# The two-band X point of Si under shear: a stray factor 2

**Beside the Hamiltonian: conventions.** The first attempt below is wrong by a factor 2 in the shear coupling, so the conventions come first. The axes $x,y,z$ are the cube axes of the diamond lattice, with lattice constant $a$. The wave vector $\mathbf k$ is measured from X $=(0,0,K)$, where $K=2\pi/a$. Strain is the tensor $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ of the displacement $\mathbf u$, and tensile stress is positive.

The model keeps two spinless bands, terms up to second order in $\mathbf k$, and $\mathbf k$-independent terms linear in strain. With a shift common to both bands dropped and $k_t^2=k_x^2+k_y^2$, its energies, derived below, are

$$E_\pm=\frac{\hbar^2k_z^2}{2m_l}+\frac{\hbar^2k_t^2}{2m_t}\pm\sqrt{\left(\frac{\hbar^2k_0k_z}{m_l}\right)^2+\left(D\varepsilon_{xy}-\frac{\hbar^2k_xk_y}{M}\right)^2}.\tag{1}$$

All five parameters are taken positive, with $m_t<M$. Define $W=\hbar^2k_0^2/m_l$ and $\eta=D\varepsilon_{xy}/W$. For $|\eta|<1$ the lower band has minima at $k_z=\pm k_0\sqrt{1-\eta^2}$, with masses

$$m_l^*=\frac{m_l}{1-\eta^2},\qquad \frac1{m_{[110]}}=\frac1{m_t}+\frac\eta M,\qquad \frac1{m_{[1\bar10]}}=\frac1{m_t}-\frac\eta M.\tag{2}$$

At frequency $f$ these valleys show cyclotron resonance at a field $B_1$ along $[110]$ or $B_2$ along $[1\bar10]$:

$$B_1=\frac{2\pi f}{e}\sqrt{m_l^*m_{[1\bar10]}},\qquad B_2=\frac{2\pi f}{e}\sqrt{m_l^*m_{[110]}}.\tag{3}$$

**Beside the numbers.** A linearly elastic Si bar carries a stress $\sigma$ = 200 MPa along $[110]$, and $f$ = 50 GHz. The compiled shear constant is $C_{44}$ = 79.51 GPa (Oses 2018). The band parameters are assumed: $m_l$ = 0.9 $m_e$, $m_t$ = 0.2 $m_e$, $M$ = 0.25 $m_e$, $k_0$ = 1.7 nm⁻¹ and $D$ = 14 eV. They give $W$ = 245 meV. All masses and fields below are the model's.

## The wrong attempt

**Beside "insert the strain" (wrong).**

1. A stress along $\mathbf n=(1,1,0)/\sqrt2$ has components $\sigma n_in_j$, so $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$.
2. Shear strain is shear stress over shear modulus: $\varepsilon_{xy}=\sigma_{xy}/C_{44}=\sigma/2C_{44}$.
3. Hence $\eta=D\sigma/(2C_{44}W)$ = 0.0720.
4. Equations (2) and (3) give $B_1-B_2$ = 43.8 mT. **This answer is wrong.**

## The symptom

**Beside "check a limit".** The band formulas raise no objection, since $\eta<1$ and all masses are positive. But lines 1 and 2 claim to hold for any cubic elastic constants, including those of an isotropic body, $C_{44}=(C_{11}-C_{12})/2$. In such a body the longitudinal strain minus the transverse strain cannot depend on the direction of the pull.

For a pull along $[100]$ no shear component enters. Subtracting Hooke's law for $\sigma_{yy}$ from that for $\sigma_{xx}$ gives

$$\varepsilon_\parallel-\varepsilon_\perp=\frac{\sigma}{C_{11}-C_{12}}.$$

For a pull along $[110]$, the strains along $[110]$ and $[1\bar10]$ are $\tfrac12(\varepsilon_{xx}+\varepsilon_{yy})\pm\varepsilon_{xy}$. Line 2 then gives

$$\varepsilon_\parallel-\varepsilon_\perp=2\varepsilon_{xy}=\frac{\sigma}{C_{44}}=\frac{2\sigma}{C_{11}-C_{12}}\qquad\text{(wrong)}.$$

Turning the load has doubled the distortion of an isotropic body.

## The faulty line

**Beside line 2.** Hooke's law $\sigma_{ij}=\sum_{kl}C_{ijkl}\varepsilon_{kl}$ sums over both orders of the indices, and $C_{xyxy}=C_{xyyx}=C_{44}$. Therefore

$$\sigma_{xy}=2C_{44}\varepsilon_{xy},\qquad \varepsilon_{xy}=\frac{\sigma}{4C_{44}}.\tag{4}$$

Line 2 computed the engineering shear $\gamma_{xy}=2\varepsilon_{xy}$ and called it $\varepsilon_{xy}$.

**Beside the deformation potential.** Define $\Xi_u'$ as the coefficient of the engineering shear in the same coupling:

$$D\varepsilon_{xy}=\Xi_u'\gamma_{xy},\qquad D=2\Xi_u'.$$

The attempt formed $D\gamma_{xy}$, which is twice the coupling. The opposite mismatch, $\Xi_u'\varepsilon_{xy}$, is half of it. By (1), the splitting at X is $2D|\varepsilon_{xy}|=4\Xi_u'|\varepsilon_{xy}|=2\Xi_u'|\gamma_{xy}|$.

## The mended derivation

**Beside "the bands stick at X".** With the origin on an atom, the space group contains a twofold rotation and a glide,

$$C:(x,y,z)\to(x,-y,-z),\qquad G:(x,y,z)\to\left(-x+\tfrac a4,\;y+\tfrac a4,\;z+\tfrac a4\right).$$

Both leave X fixed up to a reciprocal lattice vector. The products $GC$ and $CG$ differ by the lattice translation $(0,a/2,a/2)$, whose Bloch factor at X is $e^{iKa/2}=-1$. Thus $C$ and $G$ anticommute on the states at X. The rotation turns an eigenstate of $G$ into one of equal energy and opposite eigenvalue, so the levels of the unstrained crystal come in pairs.

**Beside "by the method of invariants".** The model takes the conduction pair to transform like $(e^{iKz},e^{-iKz})$, the representation $X_1$. Let an operation $g$ act as $\psi(\mathbf r)\to\psi(g^{-1}\mathbf r)$, and let $\tau_1,\tau_2,\tau_3$ be the Pauli matrices in this basis. Then $C=\tau_1$ and $G=-i\tau_3$.

The twofold rotation about $z$ and the mirror $x\leftrightarrow y$ act as the unit matrix. They exclude $k_x$, $k_y$, $k_xk_z$, $k_yk_z$, $k_x^2-k_y^2$ and the corresponding strains. The remaining quantities pair with the matrices that have the same signs under $C$ and $G$:

| Matrix | Sign under $C$ | Sign under $G$ | Partners |
|---|---|---|---|
| $1$ | + | + | $k_z^2$, $k_t^2$, $\varepsilon_{zz}$, $\varepsilon_{xx}+\varepsilon_{yy}$ |
| $\tau_1$ | + | − | none |
| $\tau_2$ | − | − | $k_xk_y$, $\varepsilon_{xy}$ |
| $\tau_3$ | − | + | $k_z$ |

Time reversal is $\tau_1$ times complex conjugation. It reverses $\tau_3$ and $\mathbf k$ and preserves $\tau_2$, so it allows every pairing listed. The diagonal strains supply the common shift that was dropped, leaving

$$H=\frac{\hbar^2k_z^2}{2m_l}+\frac{\hbar^2k_t^2}{2m_t}+\frac{\hbar^2k_0k_z}{m_l}\,\tau_3+\left(D\varepsilon_{xy}-\frac{\hbar^2k_xk_y}{M}\right)\tau_2 .$$

Because $\tau_2$ and $\tau_3$ anticommute, their coefficients add in quadrature, which gives (1). Since $\gamma_{xy}$ transforms like $\varepsilon_{xy}$, symmetry cannot detect the faulty factor.

**Beside "the minimum moves".** On the axis $k_t=0$, put $s=k_z/k_0$. Then

$$\frac{E_-}{W}=\frac{s^2}{2}-\sqrt{s^2+\eta^2},\qquad \frac{d}{ds}\frac{E_-}{W}=s\left(1-\frac1{\sqrt{s^2+\eta^2}}\right).$$

For $|\eta|<1$ the minima lie at $s^2+\eta^2=1$. The second derivative, $1-\eta^2/(s^2+\eta^2)^{3/2}$, equals $1-\eta^2$ there, which gives $m_l^*$.

**Beside "the transverse mass splits".** At a minimum the square root in (1) equals $W$. Expanding it to first order in $k_xk_y$ gives the transverse energy

$$\frac{\hbar^2k_t^2}{2m_t}+\eta\,\frac{\hbar^2k_xk_y}{M}.$$

Along $[110]$ and $[1\bar10]$, $k_xk_y=\pm k_t^2/2$, which completes (2). Equation (1) is even under $(k_x,k_y)\to(-k_x,-k_y)$, so no quadratic term mixes these directions with $k_z$.

**Beside "the cyclotron mass".** Take semiclassical orbits in the parabolic region around a minimum, with $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$. For a field along one principal axis, the other two components of $\mathbf k$, with masses $m_a$ and $m_b$, oscillate at $\omega=eB/\sqrt{m_am_b}$. This is (3). The longitudinal mass cancels from the anisotropy $A$, and (4) gives

$$A\equiv\frac{B_1^2-B_2^2}{B_1^2+B_2^2}=\eta\,\frac{m_t}{M},\qquad \boxed{\eta=\frac{m_lD\,\sigma}{4C_{44}\hbar^2k_0^2}=\frac{m_l\,\Xi_u'\,\sigma}{2C_{44}\hbar^2k_0^2}}$$

## The size of the error

**Beside the result.** Without stress both resonances lie at 757.8 mT. Under the load the model gives:

| Quantity | Mended | Wrong attempt |
|---|---|---|
| $\varepsilon_{xy}$ (%) | 0.0629 | 0.126 |
| Splitting at X (meV) | 17.6 | 35.2 |
| $\eta$ | 0.0360 | 0.0720 |
| Shift of the minimum toward X (% of $k_0$) | 0.0648 | 0.259 |
| $m_l^*/m_l-1$ (%) | 0.130 | 0.521 |
| $m_{[110]}/m_e$ | 0.1944 | 0.1891 |
| $m_{[1\bar10]}/m_e$ | 0.2059 | 0.2122 |
| $B_1$ (mT) | 769.5 | 782.6 |
| $B_2$ (mT) | 747.6 | 738.8 |
| $B_1-B_2$ (mT) | 21.8 | 43.8 |
| $A$ (%) | 2.88 | 5.76 |

The splitting at X and the anisotropy are linear in $\eta$, so the attempt doubles them. The shift of the minimum and the change of $m_l$ begin at order $\eta^2$ and come out too large by factors of 4.00 and 4.02.

**Beside "fit $D$ to the resonance".** Both versions make $A$ proportional to $\sigma$, so a straight line of $A$ against stress does not distinguish them. Fitting the mended value of $A$ with the formula of line 3 returns 7 eV in place of 14 eV: the fit yields $\Xi_u'$ under the name $D$.

The plot below shows the resonance fields $B_1$ and $B_2$ against the stress, at $f$ = 50 GHz and with the same band parameters, including $D$ = 14 eV, in both versions. Both pairs open from 757.8 mT, but at any stress the wrong attempt gives the fields that the mended version reaches only at twice that stress. Halving $D$ would lay the wrong curves exactly on the mended ones, so the quality of a fit cannot reveal the error.

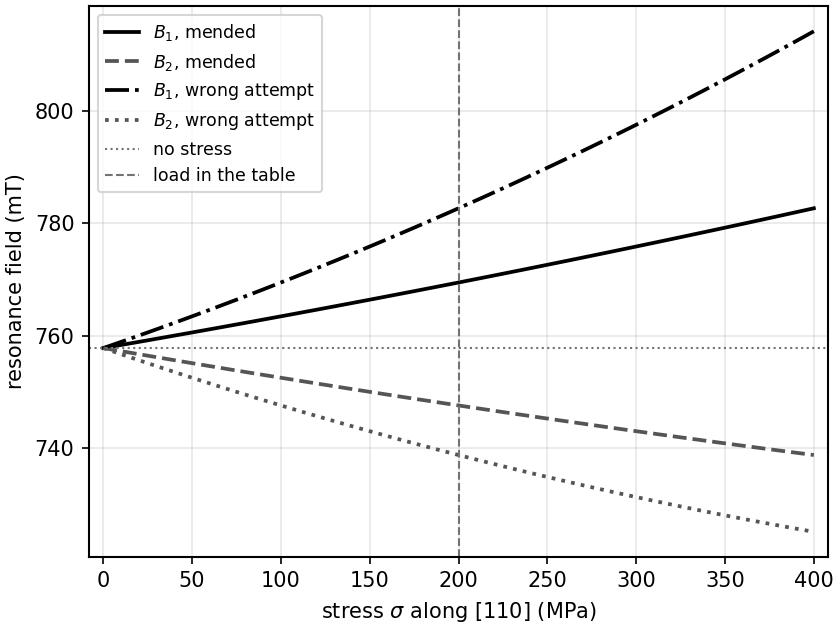

